Two ideal polarizers crossed at an angle $\varphi$ pass a fraction $\cos^2\varphi$ of polarized light, so a photodiode can serve as a protractor. A folded MoS₂ monolayer offers the same service for its crease. Let $\theta$ be the angle between crease and armchair direction. The two flat layers then have armchair directions at $+\theta$ and $-\theta$, and threefold symmetry turns these into second-harmonic phases of $\pm3\theta$. The summed field is $2\cos3\theta$ times that of one layer, and the intensity, collected in both output polarizations, is $4\cos^2 3\theta$ times the monolayer's. The method is to measure that ratio and read the angle back from the curve.

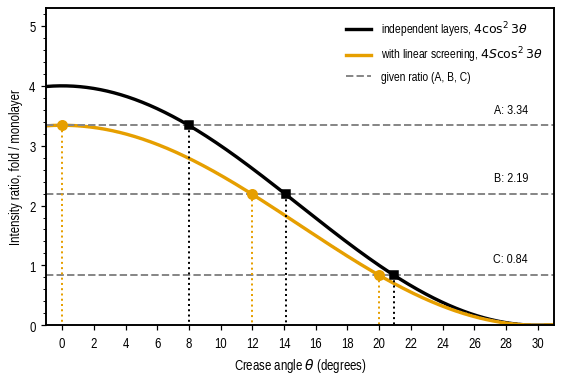

**What carries over.** With $\varphi=3\theta$, the black curve is Malus's law multiplied by four. The factor of four is the mark of interference: a polarizer projects one field, whereas the fold adds two.

Losses also enter in a familiar way. Real polarizers transmit $T\cos^2\varphi$ with $T<1$. In the fold, each layer's linear response weakens the fields at the other, which multiplies the ratio by a factor $S$. The orange curve uses $S=0.835$, a model estimate for a free-standing sheet pumped at 800 nm, based on rough permittivities.

Now use the graph as the protractor. On each dashed line, the orange circle marks the true crease angle in this model, and the black square marks the angle returned if screening is ignored. The horizontal distance between them is the error. Away from $\theta=0$ it is roughly

$$\Delta\theta\approx\frac{1-\sqrt S}{3\tan3\theta}\ \text{(radians)}.$$

For line B this gives 2.3°, slightly more than the spacing of the markers. Try line C, and the spacing should shrink to less than half of B's.

The tangent explains something that the slopes alone do not. Both curves are flat at both ends, yet the two ends treat a lost factor in opposite ways. At the bright end, the missing intensity is large and the slope is small, so the angle has to move far to make up for it. At the dark end, the missing intensity vanishes faster than the slope does, and the error goes to zero. A polarizer pair behaves identically: with $T=0.835$ unaccounted for, parallel polarizers would be read as $\arccos\sqrt{0.835}\approx24^\circ$ apart. Divide by three and compare with the black square on line A.

**What changes: the reference.** With polarizers, one normally divides by the signal in the parallel setting. That signal contains the same $T$, which cancels. The usual reference for a fold is a monolayer, which lacks the second layer's screening, so $S$ stays in the ratio.

The true counterpart of the parallel setting is a fold known to lie along an armchair line, represented here by line A. Dividing the labelled values gives

$$\frac{B}{A}=\frac{2.19}{3.34}=0.656,\qquad \theta=\tfrac13\arccos\sqrt{0.656}\approx12^\circ,$$

which is where the orange circle on B stands. No permittivity was needed. The choice of reference is thus a setting of the method: a monolayer demands a value for $S$, while a second fold at the same wavelength removes it. What a second fold need not remove is interlayer coupling, since folds with different crease angles have different stackings and may have different resonance shifts.

**What changes: the floor.** Near extinction, a polarizer pair is limited by leakage, which adds to the signal instead of scaling it. The fold has a small leak of its own, because light reaching the farther layer and returning picks up an extra phase. For a linearly polarized pump and detection in reflection, the model leaves about $4.2\times10^{-4}$ of the monolayer intensity at $\theta=30^\circ$, far too little to see on this axis. Inserted into $4\cos^2 3\theta$, that residue would shift the inferred angle by only about 0.2°.

**What changes: the analyser.** For polarizers, the second polarizer makes the measurement. For the fold, adding an analyser parallel to a linear pump can erase it: with the pump along the crease, fold and monolayer signals then vary with $\theta$ in the same way, and the unscreened ratio stays at 4 for every crease angle short of the zigzag zero. Collecting both output polarizations restores the black curve.